# Reading a spin filter backwards: Y/EuO/Al

**Lecturer:** Here are resistance–area products of two Y/EuO/Al junctions at small bias. The readings are made up for this exercise and rounded to three figures. Each has an independent relative standard error $\varepsilon$ = 1%, rounding included.

| EuO thickness (cubic cells) | at 100 K (Ω cm²) | at 4 K (Ω cm²) |
|---|---|---|
| $n_1$ = 4 | $H_1$ = 0.0210 | $C_1$ = 0.0117 |
| $n_2$ = 5 | $H_2$ = 1.73 | $C_2$ = 0.743 |

Find the mean barrier height $\phi$, the exchange splitting $D$ and the transmitted polarisation $P$ of the thicker junction when cold.

**Student:** Neither metal is magnetic, and nobody measured a spin. How can resistances give a polarisation?

**Lecturer:** Through a model. Take a uniform rectangular barrier of thickness $d$ and a single magnetic domain. Its height above the Fermi energy is $\phi-D/2$ for spin ↑ and $\phi+D/2$ for spin ↓. Electrons tunnel elastically at the Fermi energy and at normal incidence, with spin conserved, so that

$$T_{\uparrow,\downarrow}=A\,e^{-2\kappa d\sqrt{1\mp x}},\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar},\qquad x=\frac{D}{2\phi}.$$

The prefactor $A$ is the same for both spins, thicknesses and temperatures. Temperature acts through the splitting alone: zero at 100 K, above the Curie temperature of 69.3 K (compiled value, arXiv:1003.2039), and $D$ at 4 K. The tunnelling mass is assumed to be $m$ = 1 $m_e$.

**Student:** Then for $D\ll\phi$ I expand $\sqrt{1\mp x}\approx1\mp x/2$. The two transmissions become $Ae^{-2\kappa d}e^{\pm u}$ with $u=\kappa d x$. Equal numbers of both spins arrive from the nonmagnetic electrode, so

$$P=\frac{T_\uparrow-T_\downarrow}{T_\uparrow+T_\downarrow}=\tanh u=\tanh\frac{\kappa d D}{2\phi}.$$

But that still needs $\phi$ and $D$ as inputs.

**Lecturer:** Look at the sum instead. The conductance is proportional to $T_\uparrow+T_\downarrow=2Ae^{-2\kappa d}\cosh u$ when cold and to $2Ae^{-2\kappa d}$ when hot. What follows?

**Student:** The hot-to-cold resistance ratio is $r=H/C=\cosh u$. And the two hot readings give $\kappa$:

$$L=\ln\frac{H_2}{H_1}=2\kappa(d_2-d_1).$$

**Lecturer:** For the thicknesses, set $d=na$ with the bulk lattice constant $a$ = 5.144 Å (compiled value, Söllinger 2010), taken as the cell height of the film.

**Student:** So $\kappa$ = 4.29 nm⁻¹, and $\phi=\hbar^2\kappa^2/2m$ = 700 meV. The thicker junction has $r_2=H_2/C_2$ = 2.33, hence $u$ = 1.49. That gives $D=2\phi u/(\kappa d_2)$ = 189 meV and $P=\tanh u$ = 0.903. Finished?

**Lecturer:** You assumed $D\ll\phi$. What is your $x$?

**Student:** It is 0.135. The neglected terms go as $x^2$, so surely they don't matter.

**Lecturer:** They sit in an exponent, multiplied by $\kappa d$. Take the expansion one order further:

$$-2\kappa d\sqrt{1\mp x}=-2\kappa d\pm\kappa d x+\tfrac14\kappa d x^2+\dots$$

**Student:** The new term has the same sign for both spins. It cancels in $P$!

**Lecturer:** Yes, but it multiplies the cold conductance, so $r\approx e^{\kappa d x^2/4}\cosh(\kappa d x)$. You credited that extra conductance to $u$, which made $D$ too large. The tanh law keeps its form at this order; your way of feeding it does not.

**Student:** Then I'd rather keep the square roots. With $q=\kappa d_2$,

$$r_2=F(q,x)=\tfrac12\left[e^{2q(1-\sqrt{1-x})}+e^{2q(1-\sqrt{1+x})}\right].$$

But might this have several solutions?

**Lecturer:** Differentiate. Let $p_{\uparrow,\downarrow}=(1\pm P)/2$ be the shares of the two spins in the cold current. Then

$$\frac{\partial\ln F}{\partial x}=q\left[\frac{p_\uparrow}{\sqrt{1-x}}-\frac{p_\downarrow}{\sqrt{1+x}}\right]>0\qquad(0<x<1),$$

because $p_\uparrow>p_\downarrow$. So there is at most one root. Here $q=n_2L/[2(n_2-n_1)]$ = 11.0, and the root is $x$ = 0.130.

**Student:** That gives $D=2\phi x$ = 182 meV. The polarisation with the roots kept is

$$P=\tanh v,\qquad v=q\left(\sqrt{1+x}-\sqrt{1-x}\right),$$

so $P$ = 0.893. Is the change from my first answer larger than the reading error?

**Lecturer:** Derive the error and see. Write $\eta_1,\eta_2,\zeta_2$ for the small relative errors of $H_1,H_2,C_2$. Then

$$\delta\ln q=\frac{\eta_2-\eta_1}{L},\qquad \delta\ln r_2=\eta_2-\zeta_2.$$

**Student:** Since $\phi\propto L^2$, its relative standard error is $2\sqrt2\,\varepsilon/L$. For $D$ I'd add the errors of $\phi$ and $x$ in quadrature.

**Lecturer:** You can't: both contain $\eta_2$. Collect the coefficient of each reading before squaring. Define the sensitivities

$$s_q=\frac{\partial\ln F}{\partial\ln q}=2q\left[p_\uparrow(1-\sqrt{1-x})+p_\downarrow(1-\sqrt{1+x})\right],\qquad s_x=x\frac{\partial\ln F}{\partial x}.$$

From $\delta\ln r_2=s_q\,\delta\ln q+s_x\,\delta\ln x$ and $D\propto q^2x$,

$$\delta\ln D=B(\eta_2-\eta_1)+G(\eta_2-\zeta_2),\qquad B=\frac{2-s_q/s_x}{L},\quad G=\frac1{s_x}.$$

**Student:** So the coefficients of $\eta_2,\eta_1,\zeta_2$ are $B+G$, $-B$ and $-G$:

$$\frac{\sigma_D}{D}=\varepsilon\sqrt{(B+G)^2+B^2+G^2}.$$

And $P$ works the same way?

**Lecturer:** Yes. With $w=x\,\partial v/\partial x=\tfrac12qx\left[(1+x)^{-1/2}+(1-x)^{-1/2}\right]$,

$$\sigma_P=(1-P^2)\,\varepsilon\sqrt{(b+g)^2+b^2+g^2},\qquad b=\frac{v-w\,s_q/s_x}{L},\quad g=\frac{w}{s_x}.$$

| Quantity | First pass | Square roots kept | Standard error |
|---|---|---|---|
| $\phi$ (meV) | 700 | 700 | 4.5 |
| $D$ (meV) | 189 | 182 | 2.2 |
| $P$ | 0.903 | 0.893 | 0.0030 |

**Student:** My shortcut shifted both $D$ and $P$ by more than their standard errors. So is the tanh law no good here?

**Lecturer:** Put the corrected $D$ into it. It gives $P$ = 0.892, which differs from the value with the square roots kept by less than $\sigma_P$. The shortcut failed in the step $r=\cosh u$.

The curve with the square roots kept lies above $\cosh u$, so it reaches the measured $r_2$ = 2.33 at a smaller splitting, 182 meV instead of 189 meV. Both curves give the hot-to-cold resistance ratio of the thicker junction against $D$, with $n_2$ = 5 cells and $\phi$ = 700 meV held fixed.

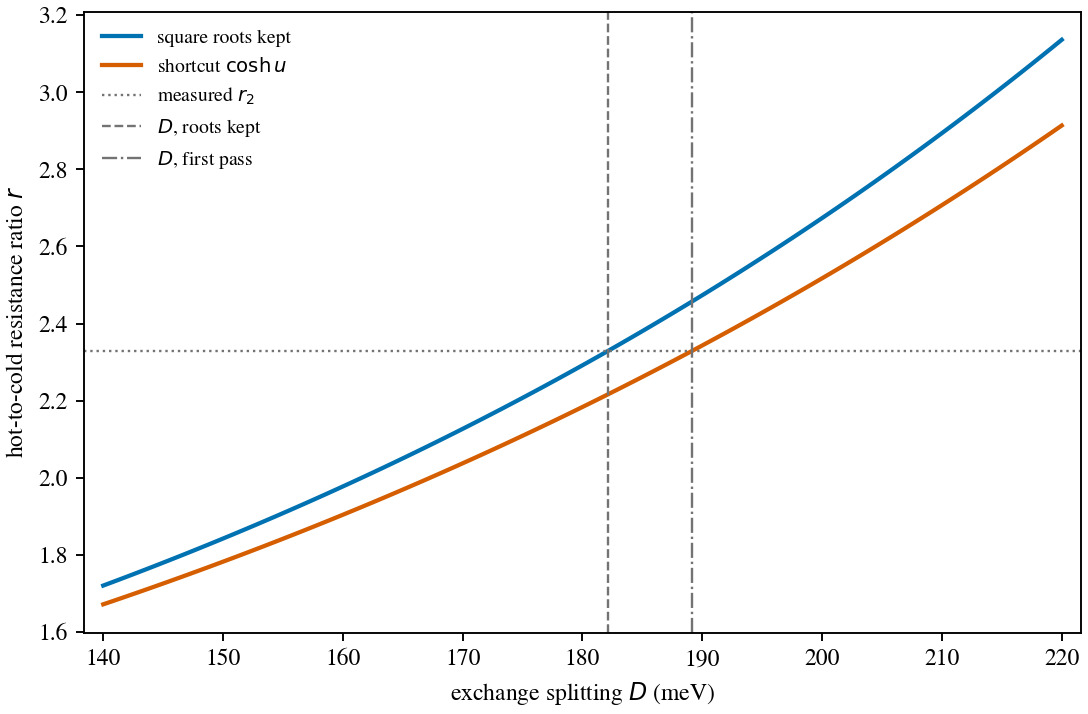

**Student:** We fitted three readings with three unknowns, $A$, $\phi$ and $D$. That would work for almost any story.

**Lecturer:** Which is why $C_1$ was held back. The model predicts $H_1/C_1=F(\kappa d_1,x)$ = 1.80; the readings give 1.79. The difference is smaller than the standard error $\sqrt2\,\varepsilon$ of the measured ratio. The fourth reading is consistent with the model, though it doesn't prove it.

**Student:** One last objection: you assumed the mass.

**Lecturer:** And the cell height. With the readings fixed, $\phi$ and $D$ both scale as $1/(ma^2)$. A small relative error $\delta$ in $m$ shifts both by $-\delta$; one in $a$ shifts both by $-2\delta$. These shifts come on top of the errors in the table. But $q$ contains cell counts and resistances alone, so $x=D/(2\phi)$ and $P$ don't depend on either assumption. The two energies belong to the model with its assumed mass; their ratio and the polarisation need no value for that mass.